# Ion angular spread and the silicon taper under a growing sidewall film

**Student:** The taper rule puts a vertical film surface on top of a sloping silicon wall. How can one be vertical when the other is not?

**Lecturer:** Start from the premises. The trench is infinitely long, and its mask has height $h$, opening $w$ and vertical edges, and does not erode. Measure $x$ from the midline and the depth $z$ downward from the original silicon surface. From $t=0$ an inhibitor grows on the sidewalls at a net rate $D$ that is the same at all heights and times. Its face reaches from the top of the mask down to the silicon. It does not accumulate on the mask top or on the open floor, and silicon that it has covered stops etching. Ions fall straight down and lower the floor at a constant rate $V$.

Every part of the face advances equally, so the face stays vertical, at a distance from the midline

$$b(t)=\frac{w}{2}-Dt .$$

The silicon wall is the trail left by the foot of that face. If the foot lies at depth $z_f(t)$, the wall's angle from the vertical obeys

$$\tan\alpha=\frac{D}{dz_f/dt}. \tag{1}$$

With $z_f=Vt$ this gives $\tan\alpha=D/V$, a ratio I shall call $\tau$. The film at depth $z$ has thickness $D(t-z/V)$, so it is a wedge. The two faces meet at $t=w/(2D)$, when the depth is

$$z_0=\frac{wV}{2D}=\frac{w}{2\tau}.$$

**Student:** Ions with any sideways thermal motion don't fall straight down. Where did you use that assumption?

**Lecturer:** In $z_f=Vt$. Equation (1) is geometry, but $z_f=Vt$ says that a point of the floor receives the full ion flux up to the instant the film covers it. That requires the film to cast a sharp shadow.

Drop that assumption. Give each ion the mass $M$, the vertical kinetic energy $E$ and a Maxwellian transverse velocity at temperature $T_\perp$. The slope of its path, $p=v_x/v_z$, then has a Gaussian distribution $f(p)$ with zero mean and variance

$$\sigma^2=\frac{k_BT_\perp/M}{2E/M}=\frac{k_BT_\perp}{2E}.$$

Oblique ions need further premises. They fly straight inside the trench, and each one that reaches the floor removes the same volume of silicon, whatever its angle. The floor does not shadow itself. An ion that strikes the film face is lost, and the net rate $D$ keeps its value. The symbol $V$ now means the rate of an unshadowed level floor.

**Student:** Then the floor won't stay flat, and a single depth can't describe it.

**Lecturer:** So let its depth be $Z(x,t)$, and write $L=h+Z$ for the distance below the mask top. Subscripts $x$ and $t$ denote partial derivatives. An ion that lands at $x$ with slope $p$ crossed the mouth at $x-pL$, which must lie between $-b$ and $b$. Differentiating that position shows that a floor element $dx$ is fed by a strip of the mouth of width $(1-pZ_x)\,dx$. Hence

$$Z_t=V\int_{(x-b)/L}^{(x+b)/L}f(p)\,(1-pZ_x)\,dp . \tag{2}$$

Near the right-hand wall, and while $2b\gg\sigma L$, the upper limit can be taken to infinity. Introduce the standard normal density, its integral and a scaled distance from the face:

$$\varphi(u)=\frac{e^{-u^2/2}}{\sqrt{2\pi}},\qquad \Phi(u)=\int_{-\infty}^{u}\varphi(u')\,du',\qquad u=\frac{b-x}{\sigma L}.$$

Equation (2) becomes

$$Z_t=V\left[\Phi(u)-\sigma\varphi(u)\,Z_x\right]. \tag{3}$$

## The first correction

**Student:** Your distribution is symmetric in $p$. The linear term should cancel and leave a correction of order $\sigma^2$.

**Lecturer:** The wall cuts off one side of the distribution. At the foot, $u=0$ and $\Phi=1/2$, so half of the directions are blocked however small $\sigma$ is. Reducing $\sigma$ narrows the half-shadow, whose width is of order $\sigma L$, but does not make it less deep.

Now sit at a fixed point of the floor that starts well outside the half-shadow. The face approaches at speed $D$, so the half-shadow takes a time of order $\sigma L/D$ to cross you. In that time $L$ changes by a fraction of order

$$\varepsilon=\frac{\sigma V}{D}=\frac{\sigma}{\tau}.$$

This is the expansion parameter: the spread of the ions measured against the taper. For $\varepsilon\ll1$, hold $L$ fixed during the crossing and leave out the slope term of (3). Then $dt=-\sigma L\,du/D$, and the depth you have lost when the film covers you is

$$\delta=\frac{V\sigma L}{D}\int_0^\infty\left[1-\Phi(u)\right]du=\kappa\varepsilon L,\qquad \kappa=\frac{1}{\sqrt{2\pi}}.$$

Integration by parts turns the integral into $\int_0^\infty u\varphi\,du=\kappa$. To first order $L=h+Vt$ in this expression, so

$$z_f=Vt-\kappa\varepsilon\,(h+Vt).$$

The foot descends at $V(1-\kappa\varepsilon)$, and (1) gives, to the same order,

$$\tan\alpha=\tau\,(1+\kappa\varepsilon)=\frac{D}{V}+\frac{\sigma}{\sqrt{2\pi}}. \tag{4}$$

The added term contains neither the rates nor the dimensions of the trench. It equals $\int_0^\infty pf\,dp$, which is the flux intercepted by a vertical face divided by the flux on a level surface.

**Student:** I don't trust the omission of the slope term. The floor rises by $\delta$ over a distance $\sigma L$, so $Z_x$ is of order $1/\tau$. For a small taper that is a steep floor.

**Lecturer:** It enters (3) as $\sigma Z_x$, which is of order $\varepsilon$. It therefore changes $\delta$ by a fraction of order $\varepsilon$, and the taper at order $\varepsilon^2$. We can check this by solving (3) with the term kept.

Use the method of characteristics: follow a point that slides along the floor with $dx/dt=V\sigma\varphi(u)$. Along its path, (3) and the definition of $u$ give

$$\frac{dL}{dt}=V\Phi(u),\qquad \frac{du}{dt}=-\frac{V}{\varepsilon L}\left[1+\varepsilon G(u)\right],\qquad G(u)=u\Phi(u)+\varphi(u).$$

Since $\varphi'=-u\varphi$, we have $G'=\Phi$. The two rates then show that

$$C=L\left[1+\varepsilon G(u)\right]$$

is constant along the path. The point starts with $L=h$ at some $u=u_0$ and reaches the foot at $u=0$, where $G=\kappa$. Its depth and arrival time there satisfy

$$h+z_f=\frac{C}{1+\kappa\varepsilon},\qquad Vt=C\int_0^{u_0}\frac{\varepsilon\,du}{(1+\varepsilon G)^2}.$$

For $u_0\gg1$ we may put $G=u$ beyond $u_0$. Extending the integral to infinity then adds $C/(1+\varepsilon u_0)=h$ to the right-hand side. Dividing one relation by the other eliminates $C$:

$$\frac{h+Vt}{h+z_f}=Y,\qquad Y=(1+\kappa\varepsilon)\int_0^\infty\frac{\varepsilon\,du}{(1+\varepsilon G)^2},\qquad \tan\alpha=\tau Y. \tag{5}$$

The factor $Y$ does not depend on time, so this stretch of the silicon wall is still straight.

**Student:** And does (5) reduce to (4)?

**Lecturer:** With $u$ in place of $G$, the integral in (5) would equal 1. The difference $G-u=\int_u^\infty(1-\Phi)\,du'$ is positive, and its integral over $u>0$ is $1/4$. Expanding the integrand in that difference subtracts $2\varepsilon^2\times\tfrac14$, so

$$Y=1+\kappa\varepsilon-\tfrac12\varepsilon^2+O(\varepsilon^3).$$

The linear term is the one in (4). Because $G>u$, the integral is less than 1, so (4) is an upper bound on the taper given by (5).

## The closing depth

**Student:** Then I insert the corrected taper into $w/(2\tan\alpha)$ and find that the trench closes early by $\kappa\varepsilon z_0$.

**Lecturer:** That misses two things. The half-shadow is cast from the top of the mask, so the loss scales with $h+z$ and not with $z$. Also, the condition $2b\gg\sigma L$ fails as the gap closes, and the midline is shadowed by both faces.

Return to (2) at $x=0$. The limits are symmetric, so the slope term integrates to zero. With $u=b/(\sigma L)$ and $P(u)=2\Phi(u)-1$,

$$\frac{dL}{dt}=VP,\qquad \frac{du}{dt}=-\frac{V}{\varepsilon L}\,(1+\varepsilon uP).$$

The variable $u$ runs from $u_w=w/(2\sigma h)$ at the start to zero when the faces meet. Call the midline depth at that moment $z_c$. Dividing the two rates and integrating gives

$$\ln\frac{h+z_c}{h}=\int_0^{u_w}\frac{\varepsilon P\,du}{1+\varepsilon uP}.$$

With $P=1$ the right-hand side would be $\ln(1+\varepsilon u_w)=\ln[(h+z_0)/h]$, the result for collimated ions. Subtracting it leaves

$$\ln\frac{h+z_c}{h+z_0}=-\varepsilon\int_0^{u_w}\frac{(1-P)\,du}{(1+\varepsilon u)(1+\varepsilon uP)}. \tag{6}$$

For $\varepsilon\ll1$ and $u_w\gg1$ the integral tends to $2\kappa$, one $\kappa$ for each face. To first order,

$$z_c=z_0-2\kappa\varepsilon\,(h+z_0). \tag{7}$$

This loss is $2(1+h/z_0)$ times your estimate. The integral in (6) is less than $2\kappa$, and $e^{-y}>1-y$ for $y>0$, so (7) is an upper bound on the loss. The closing time remains $w/(2D)$, because $b(t)$ has not changed.

## Size in a shallow isolation trench

**Student:** With a narrow beam, does any of this amount to more than a nanometre or two?

**Lecturer:** Take a model of a shallow isolation trench etched in $\mathrm{Cl_2}$–$\mathrm{O_2}$, with $\mathrm{SiO}_x\mathrm{Cl}_y$ as the inhibitor. All its parameters are assumed, so the results belong to the model. Let the silicon etch at $V$ = 4.0 nm/s and the film grow at $D$ = 0.40 nm/s. Let the mask have $w$ = 80 nm and $h$ = 100 nm, and let the ions have $E$ = 200 eV and $k_BT_\perp$ = 0.1 eV.

The spread is then $\sigma$ = 0.0158, the slope of a line 0.91 degrees from the vertical. With $\tau$ = 0.10, the expansion parameter is $\varepsilon$ = 0.158. The table gives the wall after 60 s of etching, and the depth at closure.

| Quantity | Collimated ions | First order | Integrals (5) and (6) |
|---|---|---|---|
| $\tan\alpha$ | 0.1000 | 0.1063 | 0.1053 |
| $\alpha$ in degrees | 5.71 | 6.07 | 6.01 |
| Depth of the foot in nm | 240 | 219 | 223 |
| Closing depth in nm | 400 | 337 | 348 |

At first order, $\tan\alpha$ grows by 6.3 percent, which is 0.36 degrees in the angle. The closing depth falls by 63 nm, or 16 percent. The half-shadow at that stage has a width $\sigma(h+z_0)$ of 7.9 nm, and the factor $2\kappa/\tau$ converts this width into the lost depth.

**Student:** Is that $\varepsilon$ small enough for first order, and are your other inequalities met?

**Lecturer:** The last column answers the first question. The integrals give a rise in $\tan\alpha$ of 5.3 percent and a loss in closing depth of 52 nm. First order thus overstates the two corrections by 19 and 22 percent of their values, in the direction that the bounds require.

The expansion parameter $\varepsilon$ alone fixes the ratio $\tan\alpha/\tau$, so the plot of one against the other serves for any trench that meets our conditions. The integral (5) starts along the straight line of (4) and falls further below it as $\varepsilon$ grows, while adding the term $-\tfrac12\varepsilon^2$ to that line overcorrects it. At the model's $\varepsilon$ = 0.158, the ratio is 1.053 from the integral and 1.063 at first order.

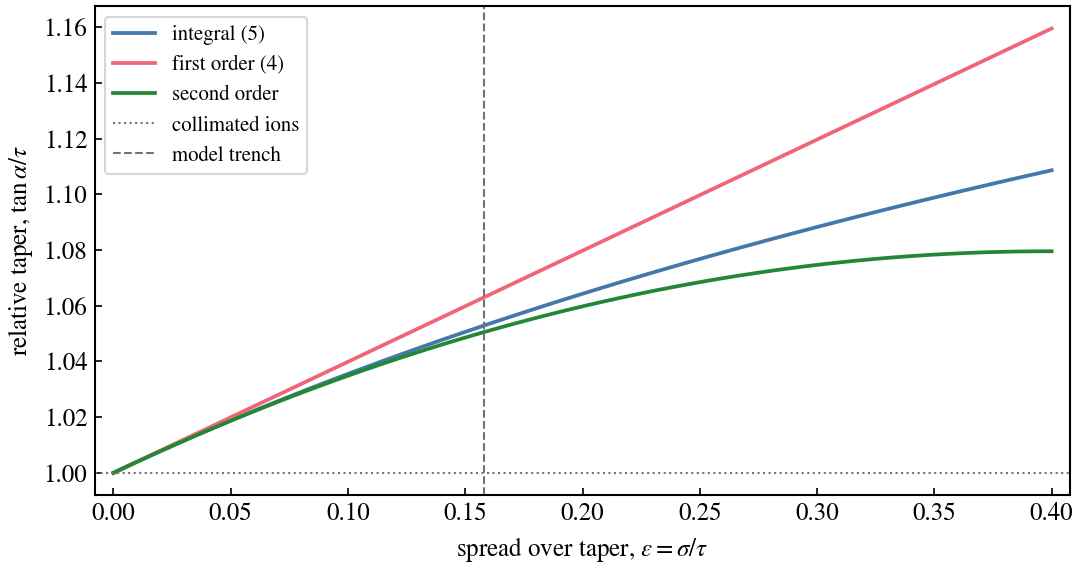

As for the inequalities, the point that reaches the foot at 60 s started at $u_0$ = 15.4, and $u_w$ = 25.3. At the foot at that time, $2b/(\sigma L)$ = 6.3, so the opposite face blocks a fraction 2 × 10⁻¹⁰ of the ions there.

**Student:** You still threw away every ion that touches the film. Suppose a fraction $r$ of them reflects like light from a mirror and goes on to etch.

**Lecturer:** Repeat the first-order argument for one wall, treating the floor as level. A reflected ion that lands at a distance $b-x$ from the face has travelled sideways by more than that distance, so its incoming slope exceeded $(b-x)/L$. Such ions supply $r(1-\Phi)$ of the full flux. The missing fraction becomes $(1-r)(1-\Phi)$, and

$$\tan\alpha=\frac{D}{V}+(1-r)\,\frac{\sigma}{\sqrt{2\pi}}.$$

The first correction to the taper therefore needs both an angular spread and a loss of ions at the film. In the model, the added term runs from zero at $r=1$ to 0.0063 at $r=0$. This holds for constant $D$ and $V$, straight ion paths and an angle-independent yield, with $\varepsilon\ll1$, on the stretch of wall where $u_0\gg1$ and $2b\gg\sigma L$.